## Constant radial growth rate of a hemispherical crystal in its melt

A silicon crystal grows downward and outward from the centre of a melt surface. Its flat top loses heat to the space above, while its curved surface is in contact with melt and does not touch the crucible. The radial growth rate follows from the enthalpy balance of the crystal and the geometry of a hemisphere.

### Premises and conventions

1. At time $t$ the crystal is a hemisphere of radius $R(t)$. Its flat top stays in a fixed plane, and the melt level is kept at that plane. The centre of the top is fixed, and solidification takes place at the curved surface.
2. The crystal has constant density $\rho$. Melt solidifies with latent heat $L>0$ per unit mass, so at the interface the specific enthalpies of liquid and solid obey $h_\ell=h_s+L$.
3. The net heat flux $q$ leaves the crystal through the top. It is the emitted and convected flux minus the absorbed flux. It is uniform over the top and constant in time.
4. The heat flux $q_m\ge 0$ passes from the melt into the crystal through the curved surface. It is also uniform and constant in time.
5. The crystal is nearly isothermal: its solid is first assigned the single specific enthalpy $h_s(T_m)$, where $T_m$ is the melting temperature. The enthalpy left out by this step is calculated below.
6. The pressure is constant, and kinetic and gravitational energies are left out of the balance.

The hemispherical shape is a premise. The global balance fixes the total rate of solidification, and the shape then converts this rate into a radial velocity.

### Geometry

Let $z$ be the depth below the top. The cross-section at depth $z$ is a disk of area $\pi(R^2-z^2)$, so the volume is

$$
V=\int_0^R \pi(R^2-z^2)\,dz=\frac{2\pi R^3}{3}.
$$

The two parts of the surface have the areas

$$
A_{\rm top}=\pi R^2,\qquad
A_{\rm curved}=\int_0^{\pi/2}2\pi R^2\sin\theta\,d\theta=2\pi R^2 ,
$$

where $\theta$ is the angle from the downward axis. The curved surface therefore has twice the area of the top at every radius. Differentiation of the volume gives the rate at which crystal mass $m=\rho V$ is added:

$$
\frac{dm}{dt}=\rho\frac{dV}{dR}\frac{dR}{dt}=2\pi\rho R^2\frac{dR}{dt}.
$$

The density here is that of the crystal, because $V$ is the crystal volume. A different melt density changes the volume of melt consumed, but not this mass rate.

### Enthalpy balance

Choose a control surface that encloses the crystal and runs just on the melt side of the curved interface. Melt crosses it at the mass rate $dm/dt$ and carries the specific enthalpy $h_s+L$. Heat enters through the curved surface and leaves through the top. At constant pressure the crystal enthalpy $H$ obeys

$$
\frac{dH}{dt}=(h_s+L)\frac{dm}{dt}+2\pi R^2q_m-\pi R^2q .
$$

By premise 5, $H=mh_s$ with constant $h_s$, and hence $dH/dt=h_s\,dm/dt$. The terms in $h_s$ cancel:

$$
L\frac{dm}{dt}=\pi R^2q-2\pi R^2q_m .
$$

The latent heat released thus equals the heat lost through the top minus the heat received from the melt. Inserting the mass rate gives

$$
2\pi\rho LR^2\frac{dR}{dt}=\pi R^2(q-2q_m).
$$

Since $R>0$, division by $2\pi\rho LR^2$ yields

$$
\boxed{\frac{dR}{dt}=G=\frac{q-2q_m}{2\rho L}} .
$$

The radius cancels because the mass added per unit radial advance and both heat-transfer areas are proportional to $R^2$. The fluxes are constant by premises 3 and 4, so $G$ is constant as well.

### Consequences of the result

Integration from $R(0)=R_0$ gives

$$
R(t)=R_0+Gt .
$$

The crystal grows when $q>2q_m$, keeps its size when $q=2q_m$, and melts back when $q<2q_m$. The factor 2 in this threshold is the ratio of the curved area to the top area. For a flat slab with equal areas at top and bottom, the same balance would give the thickness rate $(q-q_m)/(\rho L)$. The hemisphere must spread the heat loss of its top over a growth surface twice as large, which halves the term in $q$ but leaves the term in $q_m$ unchanged.

Although the radial rate is constant, the mass rate is not:

$$
\frac{dm}{dt}=\frac{\pi R^2(q-2q_m)}{L}.
$$

It rises as $R^2$ during growth. The fraction of the top loss that removes latent heat is

$$
\frac{L\,dm/dt}{\pi R^2q}=1-\frac{2q_m}{q},
$$

and this fraction is independent of the radius.

Let every point of the crucible be at least a distance $R_c$ from the centre of the flat top. The clearance between crystal and crucible is then at least $R_c-R(t)$. Growth from $R_0$ to a chosen final radius $R_f<R_c$ avoids contact and takes the time

$$
t_f=\frac{R_f-R_0}{G}.
$$

### The meaning of nearly isothermal

Heat must flow through the crystal to reach its top, so a finite thermal conductivity $k$ requires temperature differences. They lower the enthalpy of the crystal below $mh_s(T_m)$. To evaluate this deficit, take $k$ and the specific heat capacity $c$ of the crystal as constants, and use the steady temperature field that belongs to the instantaneous radius. Let the area mean of the interface temperature be $T_m$. Local departures from this mean are allowed, with $L$ held constant.

The field $T$ is harmonic. Because $z$ points downward and heat flows upward through the top, the condition there is $k\,\partial T/\partial z=q$. At the interface, the flux conducted into the crystal is the sum of latent heat and melt heat:

$$
\rho LG+q_m=\frac{q-2q_m}{2}+q_m=\frac q2 .
$$

This flux through the area $2\pi R^2$ supplies exactly the loss $\pi R^2q$, as a steady field requires.

Write

$$
T=\frac{qz}{k}+g .
$$

The function $g$ is harmonic and satisfies $\partial g/\partial z=0$ on the top. Its even reflection in the plane $z=0$ is therefore harmonic throughout the full ball of radius $R$. By the mean-value theorem, its mean over the sphere and its mean over the ball both equal $g(0)$. By symmetry, the same holds for the means over the curved surface and the volume of the hemisphere. The difference between the two mean temperatures comes from the term in $z$ alone.

The surface and volume means of the depth are

$$
\bar z_S=\frac{1}{2\pi R^2}\int_0^{\pi/2}R\cos\theta\;2\pi R^2\sin\theta\,d\theta=\frac R2,
$$

$$
\bar z_V=\frac{3}{2\pi R^3}\int_0^R z\,\pi(R^2-z^2)\,dz=\frac{3R}{8}.
$$

The mean crystal temperature is thus below $T_m$ by

$$
\Delta=\frac qk\left(\frac R2-\frac{3R}{8}\right)=\frac{qR}{8k}.
$$

The corresponding enthalpy deficit is

$$
S=\rho cV\Delta=\frac{\pi\rho c qR^4}{12k}.
$$

Now $H=mh_s(T_m)-S$. The solidifying mass is distributed uniformly over the interface, whose mean temperature is $T_m$, so the mean enthalpy of the incoming melt is still $h_s(T_m)+L$. The balance becomes

$$
L\frac{dm}{dt}+\frac{dS}{dt}=\pi R^2(q-2q_m).
$$

The ratio of the sensible heat released to the latent heat released is

$$
\varepsilon=\frac{dS/dt}{L\,dm/dt}
=\frac{\pi\rho c qR^3/(3k)}{2\pi\rho LR^2}
=\frac{cqR}{6kL}.
$$

With the stored enthalpy evaluated from this steady profile, the radial rate is

$$
\frac{dR}{dt}=\frac{G}{1+\varepsilon}.
$$

The constant rate $G$ is recovered for $\varepsilon\ll1$, which makes the premise of a nearly isothermal crystal quantitative. Since $\varepsilon$ is proportional to $R$, the correction grows with the crystal. Integration of $dt=(1+\varepsilon)\,dR/G$ gives the corrected growth time

$$
t_f'=\frac{R_f-R_0}{G}\left[1+\frac{cq(R_f+R_0)}{12kL}\right].
$$

### Numerical illustration

Consider a model semiconductor crystal in the silicon growth geometry. Its assumed properties are $\rho=$ 2300 kg m$^{-3}$, $L=$ 1.8 × 10⁶ J kg$^{-1}$, $k=$ 20 W m$^{-1}$ K$^{-1}$ and $c=$ 1000 J kg$^{-1}$ K$^{-1}$. The prescribed fluxes are $q=$ 30000 W m$^{-2}$ and $q_m=$ 5000 W m$^{-2}$. The radius is to increase from 20 mm to 100 mm, with $R_c=$ 130 mm.

The condition $q>2q_m$ is met, and the constant radial rate is

$$
G=\frac{q-2q_m}{2\rho L}.
$$

Its value is 2.42 × 10⁻⁶ m s$^{-1}$, or 8.70 mm per hour. The growth time is $t_f=$ 9.20 h, and the final clearance is at least 30 mm. The crystal then has a mass of 4.82 kg.

Over the whole run the top loses 1.29 × 10⁷ J. Of this heat, 8.60 × 10⁶ J is latent heat released by solidification and 4.30 × 10⁶ J comes from the melt.

At the final radius, the mean temperature deficit is 18.8 K and the heat ratio is $\varepsilon=$ 0.0139. Including the sensible heat changes the growth time to $t_f'=$ 9.28 h. For this model crystal, the sensible heat released stays below one twentieth of the latent heat released throughout the run, and the crystal reaches its final radius without touching the crucible.

The plot below shows the constant radial rate $G$ against the melt flux $q_m$, together with the thickness rate of a flat slab, for $q=$ 30000 W m$^{-2}$ and the values of $\rho$ and $L$ of the model crystal. The two lines are parallel, since $q_m$ slows both shapes equally, but the hemisphere stops growing at $q_m=q/2$ and the slab only at $q_m=q$. Below the line of no growth the crystal melts back.

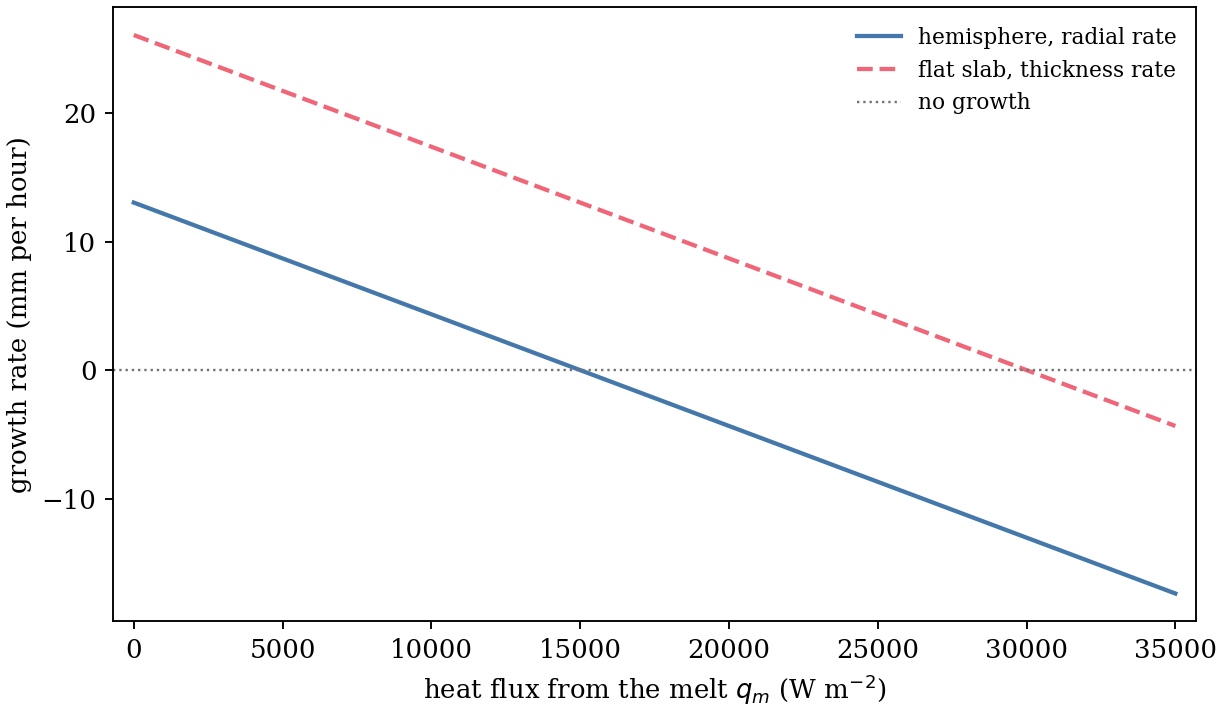

